# Safe sampling volume of a sorbent tube

Air is drawn through an initially clean sorbent tube to collect a trace vapour. The sample must stop before too much vapour reaches the outlet. The problems below derive a stopping volume from two properties of the tube, its mean retention volume $V_R$ and its plate number $N$.

**Conventions.** $V$ is the gas volume drawn since the start, taken at the temperature and pressure of the tube. The inlet concentration $c_\text{in}$ is constant, and the gas flow is the same at inlet and outlet. The retention volume includes the gas held in the tube. Retention is linear: the vapour held per mass of sorbent is $Kc$, with $c$ the local gas concentration and $K$ a constant.

## Problem 1: The breakthrough front

Divide the tube into $N$ equal plates. Each contains a gas volume $v$ and a sorbent mass $m$, is well mixed, and is at sorption equilibrium. Find the outlet concentration as a function of $V$.

### Solution

Plate $j$ holds the vapour amount $(v+mK)c_j$. Define

$$V_R=N(v+mK).$$

While a gas volume $dV$ passes, plate $j$ receives $c_{j-1}\,dV$ and releases $c_j\,dV$. Hence

$$\frac{V_R}{N}\frac{dc_j}{dV}=c_{j-1}-c_j .$$

With the scaled volume $x=NV/V_R$ and the ratio $F_j=c_j/c_\text{in}$, this becomes

$$\frac{dF_j}{dx}=F_{j-1}-F_j,\qquad F_0=1,\qquad F_j(0)=0\ \text{ for } j\ge 1 .$$

The solution is

$$F_j(x)=1-e^{-x}\sum_{k=0}^{j-1}\frac{x^k}{k!}.$$

To check it, differentiate. All terms but one cancel:

$$\frac{dF_j}{dx}=\frac{x^{j-1}e^{-x}}{(j-1)!}.$$

The difference $F_{j-1}-F_j$ is the same term, so the balance holds. At $x=0$ the sum equals 1, so the plate starts clean. The outlet ratio of the tube is $F_N(x)$. Its derivative is positive for $x>0$, so the outlet concentration rises throughout sampling and is highest at the end.

## Problem 2: Reading the two parameters from a pulse

A short pulse of the vapour is fed to the same tube, followed by clean gas. Relate the mean $\mu$ and standard deviation $\sigma$ of its exit volume to $V_R$ and $N$.

### Solution

A short pulse is a step feed minus the same step delayed by a small volume. Because the balances are linear, the outlet response to the pulse is proportional to the derivative of the step response. The normalised pulse in the variable $x$ is therefore

$$g_N(x)=\frac{dF_N}{dx}=\frac{x^{N-1}e^{-x}}{(N-1)!}.$$

Its moments follow from $\int_0^\infty x^n e^{-x}dx=n!$:

$$\langle x\rangle=N,\qquad \langle x^2\rangle=N(N+1),\qquad \langle x^2\rangle-\langle x\rangle^2=N .$$

Since $V=V_Rx/N$,

$$\mu=V_R,\qquad \sigma=\frac{V_R}{\sqrt N},\qquad N=\left(\frac{V_R}{\sigma}\right)^2 .$$

The quantity $V_R$ defined from the plate capacities is thus the mean retention volume, and one pulse supplies both parameters.

## Problem 3: The front for large plate numbers

Stop the sample at $V=V_R(1-z/\sqrt N)$ with a fixed $z$. Find the limit of the outlet ratio as $N\to\infty$, and evaluate it for $z=2$.

### Solution

Integrating the pulse gives the front:

$$F_N(x)=\int_0^x g_N(t)\,dt .$$

So $F_N(x)$ is the probability that a random variable $X$ with density $g_N$ is at most $x$. Standardise it as $Y=(X-N)/\sqrt N$. For fixed real $q$ and $N>q^2$, the integral of $g_N(t)e^{qt/\sqrt N}$ over all positive $t$ is $(1-q/\sqrt N)^{-N}$. Therefore

$$\ln\left\langle e^{qY}\right\rangle=-q\sqrt N-N\ln\left(1-\frac{q}{\sqrt N}\right)\longrightarrow\frac{q^2}{2}.$$

The limit is the logarithm of the moment generating function of a standard normal variable. By the continuity theorem for moment generating functions, the distribution of $Y$ tends to the standard normal distribution.

At the chosen stopping volume $x=N-z\sqrt N$, which corresponds to $Y=-z$. Hence

$$\frac{c_N}{c_\text{in}}\longrightarrow\frac12\,\mathrm{erfc}\left(\frac{z}{\sqrt2}\right).$$

For $z=2$ the limit is 2.28 percent. This gives the sampling rule

$$\boxed{V_s=V_R\left(1-\frac{2}{\sqrt N}\right)},\qquad N>4 .$$

The condition $N>4$ makes the volume positive. In terms of the pulse, the rule reads $V_s=\mu-2\sigma$: stop two standard deviations before the mean retention volume.

## Problem 4: Finite plate numbers and the vapour lost

The outlet ratio at the end of sampling is not the share of vapour lost, because the outlet was cleaner earlier. Find the lost share $\ell$, and evaluate both quantities at $V_s$ for three finite plate numbers.

### Solution

The lost share is the average of the outlet ratio over the sampled volume:

$$\ell=\frac1x\int_0^xF_N(t)\,dt .$$

Integrate by parts:

$$\int_0^xF_N(t)\,dt=xF_N(x)-\int_0^x t\,g_N(t)\,dt .$$

Since $t\,g_N(t)=N\,g_{N+1}(t)$, the last integral is $N F_{N+1}(x)$. Thus

$$\ell=F_N(x)-\frac{N}{x}F_{N+1}(x).$$

At the stopping volume, $x=N-2\sqrt N$. The plate model then gives:

| Plates $N$ | Final outlet ratio, percent | Lost share, percent |
|---:|---:|---:|
| 16 | 0.823 | 0.0795 |
| 36 | 1.32 | 0.0837 |
| 100 | 1.71 | 0.0647 |

For these three plate numbers the final outlet ratio rises with $N$ and stays below the limiting value of 2.28 percent. That value belongs to the limit of many plates. At finite $N$, the sum in Problem 1 gives the outlet ratio of the plate model.

The final outlet ratio climbs ever more slowly with $N$ and is still below the limit of many plates at the right edge of the figure. It is plotted with the lost share $\ell$ against the plate number, both from the plate model at the stopping volume $V_s=V_R(1-2/\sqrt N)$, with smooth curves joining the values at whole $N$. The lost share stays far below the outlet ratio throughout the range shown.

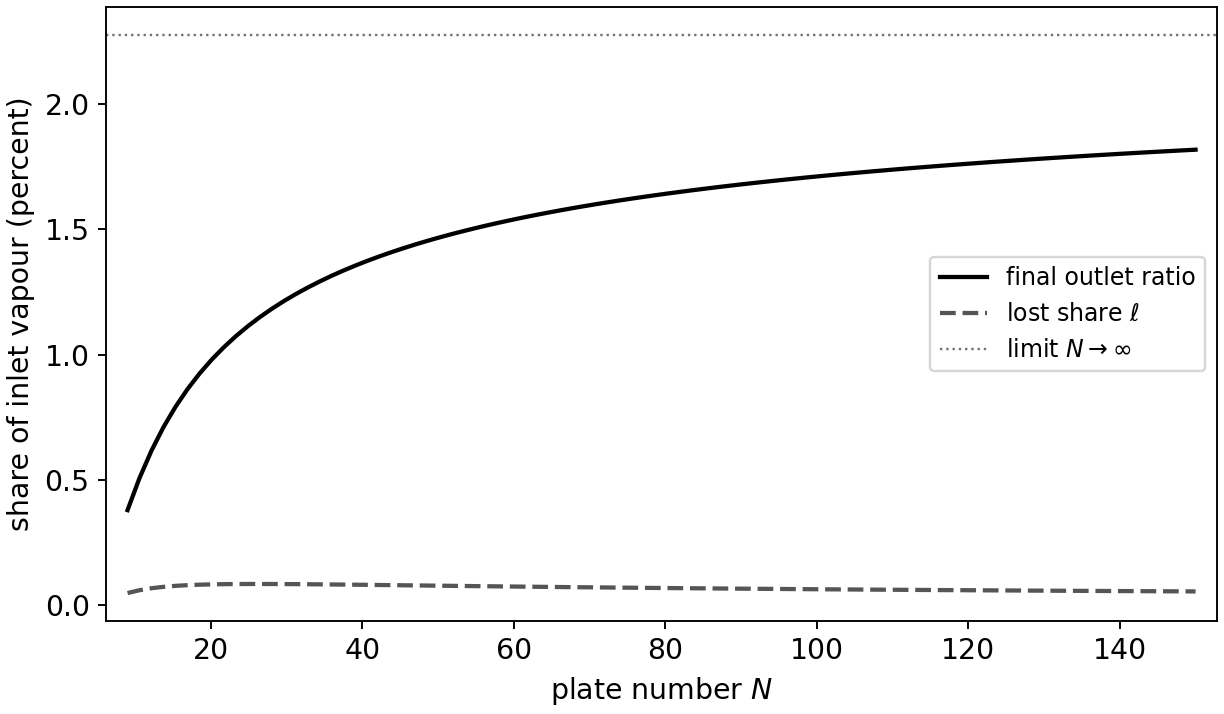

## Problem 5: Propylene glycol ether acetate on a porous polymer

Cleanroom air containing propylene glycol methyl ether acetate is sampled on a porous polymer. Treat the tube as a model with linear retention and equal equilibrium plates. A pulse of the acetate has an assumed mean exit volume of 30000 cm³ and an assumed standard deviation of 5000 cm³. Sampling uses a flow of 2 cm³/s, and the assumed inlet concentration is 2 × 10⁻⁵ g/m³. The pulse and the sample share the same flow, temperature and air composition.

Find the safe sampling volume, the sampling time, the final outlet ratio and the collected mass.

### Solution

**Plate number.** From Problem 2, $N=(V_R/\sigma)^2$, which gives 36 plates.

**Safe volume and time.** The rule $V_s=V_R(1-2/\sqrt N)$ gives 20000 cm³. Dividing by the flow gives a sampling time of 10000 s, or 167 min.

**Outlet at the end.** The scaled volume $x=NV_s/V_R$ is 24. The plate front gives a final outlet ratio of 1.32 percent, below the large-$N$ value of 2.28 percent.

The same front reaches 2.28 percent at a volume of 2.09 × 10⁴ cm³. For this model tube, the rule therefore stops the sample before the outlet reaches its nominal limit.

**Collected mass.** The lost share from Problem 4 is 0.0837 percent. The tube retains the mass

$$M=c_\text{in}V_s(1-\ell),$$

which is 4.00 × 10⁻⁷ g. Here $M$ includes vapour in the gas held by the tube as well as vapour on the sorbent. If the inlet concentration is calculated as $M/V_s$, the result is low by the fraction $\ell$. Dividing by $V_s(1-\ell)$ instead recovers $c_\text{in}$.

These values are those of the model tube with its assumed pulse. For another tube that meets the same premises, its own pulse mean and standard deviation enter the same steps.